# Recrystallised fraction from resistance: film and bamboo line

## What I am reading

My sulfur-rich Cu film loses 25 percent of its initial resistance when it recrystallises completely. I treat it as a mixture of two metals: untransformed, with resistivity $\rho_i$, and transformed, with the lower resistivity $\rho_f$. Both values stay fixed during the anneal, each region is uniform through the thickness, and the walls between regions add no resistance. The outer dimensions do not change, and all resistances refer to one temperature.

The true transformed fraction is $X$, by area in the film and by length in a bamboo line. The fraction on the linear resistance scale is

$$X_{\rm app}=\frac{R_i-R}{R_i-R_f}=\frac{\rho_i-\rho_{\rm eff}}{\rho_i-\rho_f}.$$

For the contrast I use the arithmetic mean of the end values:

$$d=\frac{\rho_i-\rho_f}{\rho_m},\qquad \rho_m=\frac{\rho_i+\rho_f}{2}.$$

With the total fractional drop $q=(\rho_i-\rho_f)/\rho_i$, this becomes $d=q/(1-q/2)$, which is 0.286 here.

The question concerns a line of length $L=$ 5000 nm with the same two resistivities. It has a bamboo structure: every region fills the whole cross-section, and the walls are flat and perpendicular to the line. Partway through the anneal its resistance has fallen by $s=$ 12.5 percent of the initial value. How much of the line has transformed?

## Wrong attempt

**This attempt is wrong, and so is its answer.**

The reading is $X_{\rm app}=s/q=1/2$. For the film I have the first-order relation

$$X_{\rm app}=X+\frac d2X(1-X).$$

The line contains the same two metals as the film, so it has the same $d$. *Therefore the same relation holds for the line.* Inverting to first order in $d$ gives

$$X=X_{\rm app}-\frac d2X_{\rm app}(1-X_{\rm app}).$$

At the half reading this is

$$X=\frac12-\frac d8,$$

or 0.464. I would report a transformed length of 2320 nm. **Wrong result.**

## The symptom

I test the recipe on a line whose structure I know. Its left half is completely transformed and its right half is untouched. A voltage tap sits at the midpoint.

The left half has its final resistance, so it reads $X_{\rm app}=1$. The right half has its initial resistance and reads $X_{\rm app}=0$. The correction contains the factor $X_{\rm app}(1-X_{\rm app})$, so it vanishes in both halves. The recipe returns fractions 1 and 0, and their length average is $1/2$.

Now I ignore the tap. The two voltages add at the same current, so the whole line has lost half of its total resistance drop and reads $X_{\rm app}=1/2$. The recipe now returns 0.464.

One line has received two transformed fractions, depending on whether I used the tap. Transformed lengths add, so both cannot be right. The discrepancy is $d/8$, the very correction that I subtracted.

## The faulty line

The fault is the sentence "Therefore the same relation holds for the line." Equal $d$ means an equal ratio of the end resistivities. It does not mean that the current meets the regions in the same arrangement. The factor $1/2$ in front of $d$ comes from an average over directions in an isotropic film, and a bamboo line has no such spread of directions. The derivation below shows where the factor enters.

## Mended derivation

### Mean field in a plane mixture

I take a large periodic cell of the film with a fixed mean current density $\mathbf J$, and write

$$\rho(\mathbf r)=\bar\rho+\delta\rho(\mathbf r),\qquad \langle\delta\rho\rangle=0,\qquad \mathbf j=\mathbf J+\mathbf j_1+\dots$$

The corrections to $\mathbf j$ have zero mean. To first order in $\delta\rho$, the varying part of the electric field is

$$\mathbf E_1=\bar\rho\,\mathbf j_1+\delta\rho\,\mathbf J.$$

In steady state $\nabla\cdot\mathbf j=0$ and $\nabla\times\mathbf E=0$. For a Fourier component with wavevector $\mathbf k\neq0$, the current $\mathbf j_{1,\mathbf k}$ is therefore perpendicular to $\mathbf k$, and the field $\mathbf E_{1,\mathbf k}$ is parallel to it. Let $\mathbf t$ be the in-plane unit vector perpendicular to $\mathbf k$. Projecting the field equation on $\mathbf t$ gives

$$\mathbf j_{1,\mathbf k}=-\frac{\delta\rho_{\mathbf k}}{\bar\rho}\,(\mathbf J\cdot\mathbf t)\,\mathbf t.$$

The mean field is $\langle\mathbf E\rangle=\bar\rho\,\mathbf J+\langle\delta\rho\,\mathbf j_1\rangle$ to second order. I take its component along $\mathbf J$ and divide by $J$. With $\theta_{\mathbf k}$ the angle between $\mathbf k$ and $\mathbf J$,

$$\rho_{\rm eff}=\bar\rho-\frac1{\bar\rho}\sum_{\mathbf k\ne0}|\delta\rho_{\mathbf k}|^2\sin^2\theta_{\mathbf k}.$$

By Parseval's theorem $\sum|\delta\rho_{\mathbf k}|^2=\langle\delta\rho^2\rangle$. I define $w$ as the average of $\sin^2\theta_{\mathbf k}$ with weights $|\delta\rho_{\mathbf k}|^2$, so that

$$\rho_{\rm eff}=\bar\rho-w\,\frac{\langle\delta\rho^2\rangle}{\bar\rho}.$$

For the two metals,

$$\bar\rho=(1-X)\rho_i+X\rho_f,\qquad \langle\delta\rho^2\rangle=X(1-X)(\rho_i-\rho_f)^2.$$

I put these into the definition of $X_{\rm app}$. Since $\bar\rho=\rho_m[1+(1/2-X)d]$, replacing $\bar\rho$ by $\rho_m$ in the correction changes the result at order $d^2$. Hence

$$X_{\rm app}=X+w\,d\,X(1-X)+O(d^2).$$

The arrangement of the regions enters at this order through $w$.

### The film

In an isotropic film the weight $|\delta\rho_{\mathbf k}|^2$ is spread evenly over all directions in the plane:

$$w=\frac1{2\pi}\int_0^{2\pi}\sin^2\theta\,d\theta=\frac12.$$

This gives the film relation

$$X_{\rm app}=X+\frac d2X(1-X)+O(d^2).$$

The first-order bias is positive between the end points and has its maximum $d/8$ at $X=1/2$. The film looks further transformed than it is.

I check the coefficient on two isotropic structures with closed formulas.

**Coated discs.** Let transformed discs with untransformed rings fill the plane. The discs come in all sizes, with the same area ratio of disc to ring. Hashin's coated-cylinder result is

$$\rho_{\rm eff}=\rho_i\,\frac{(1-X)\rho_i+(1+X)\rho_f}{(1+X)\rho_i+(1-X)\rho_f},$$

and the linear scale then reads

$$X_{\rm app}=X\,\frac{1+d/2}{1+Xd/2}.$$

Its expansion starts with $X+X(1-X)d/2$, as required.

**Interchangeable regions.** At $X=1/2$, let the structure be isotropic and statistically unchanged when the two metals are exchanged. The Keller–Dykhne theorem gives $\rho_{\rm eff}=\sqrt{\rho_i\rho_f}$, hence

$$X_{\rm app}-\frac12=\frac{1-\sqrt{1-d^2/4}}{d}=\frac d8+O(d^3).$$

For my drop of 25 percent, the half-transformation bias is 0.0333 for the coated discs and 0.0359 for the interchangeable regions. The first-order value $d/8$, which is 0.0357, lies between them.

### The bamboo line

Here $\rho$ varies along the current direction $x$ alone. Every $\mathbf k$ is parallel to $\mathbf J$, so $\sin\theta_{\mathbf k}=0$ and $w=0$. The first-order bias disappears.

I can also drop the expansion. The uniform current $\mathbf j=J\hat{\mathbf x}$ has no divergence and does not cross the side walls. Its field $\rho(x)J\hat{\mathbf x}$ has no curl. It therefore solves the problem for any contrast, and the resistance of a line with cross-section $A$ is

$$R=\frac1A\int_0^L\rho(x)\,dx=\frac LA\left[(1-X)\rho_i+X\rho_f\right].$$

Substitution into the linear scale gives

$$\boxed{X_{\rm app}=X\quad\text{(regions in series)}}$$

without a remainder in $d$. The order and number of the regions drop out, so the tapped and untapped readings now agree.

The bias stays at zero along the whole anneal for the bamboo line, while in the film it rises from zero to a maximum near half transformation and falls back to zero. Plotted is $X_{\rm app}-X$ against the true fraction $X$ for a total drop of 25 percent; the film appears as the first-order relation, the coated discs and, at $X=1/2$ only, the interchangeable regions.

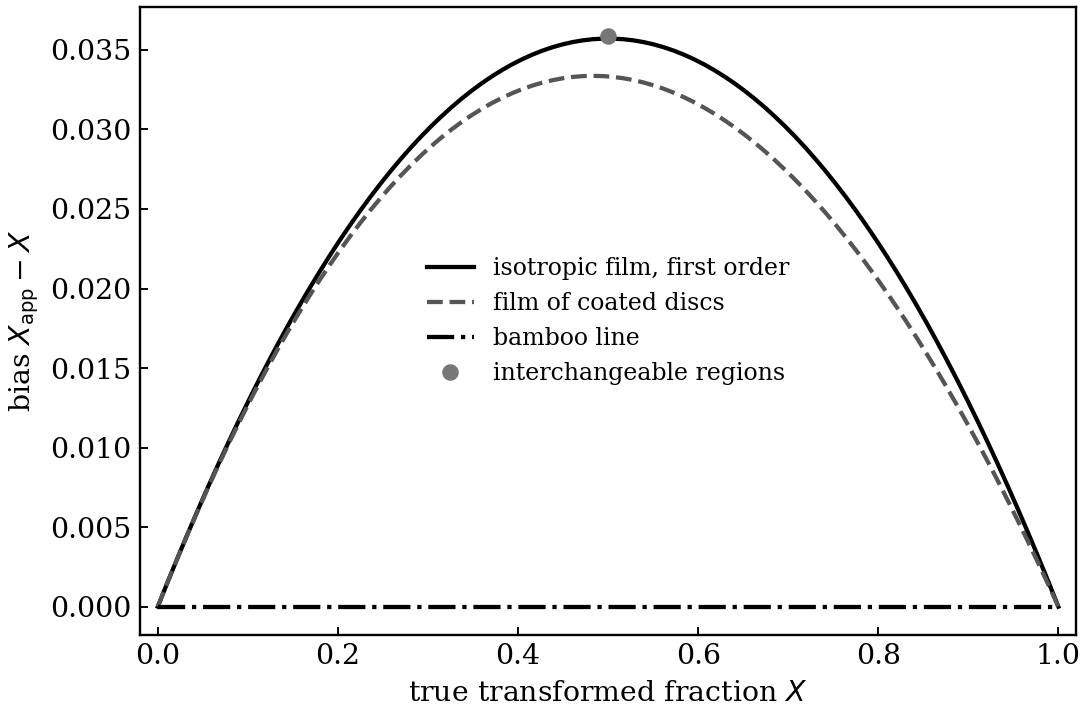

For my line, $X=s/q=1/2$. The transformed length is 2500 nm.

## Size of the error

The wrong attempt subtracts a bias that the line does not have. At a reading $X_{\rm app}$ its error is

$$X_{\rm wrong}-X=-\frac d2X_{\rm app}(1-X_{\rm app}).$$

With the 25 percent drop I get:

| Reading $X_{\rm app}$ | Correct $X$ in the line | Wrong $X$ | Error |
|---|---|---|---|
| 1/4 | 1/4 | 0.223 | −0.0268 |
| 1/2 | 1/2 | 0.464 | −0.0357 |
| 3/4 | 3/4 | 0.723 | −0.0268 |

At the half reading, the slip removes 179 nm from the transformed length. Relative to the correct length, this is an error of 7.14 percent.

I can also send the wrong fraction back through the series resistance. It predicts a fall of $qX_{\rm wrong}$, or 11.6 percent of the initial resistance. The reading was 12.5 percent. The correct fraction returns the reading.

For the isotropic film with the same half reading, the subtraction does belong: to first order its transformed area fraction is 0.464. The same reading therefore means two different fractions, $1/2-d/8$ in the film and $1/2$ in the bamboo line.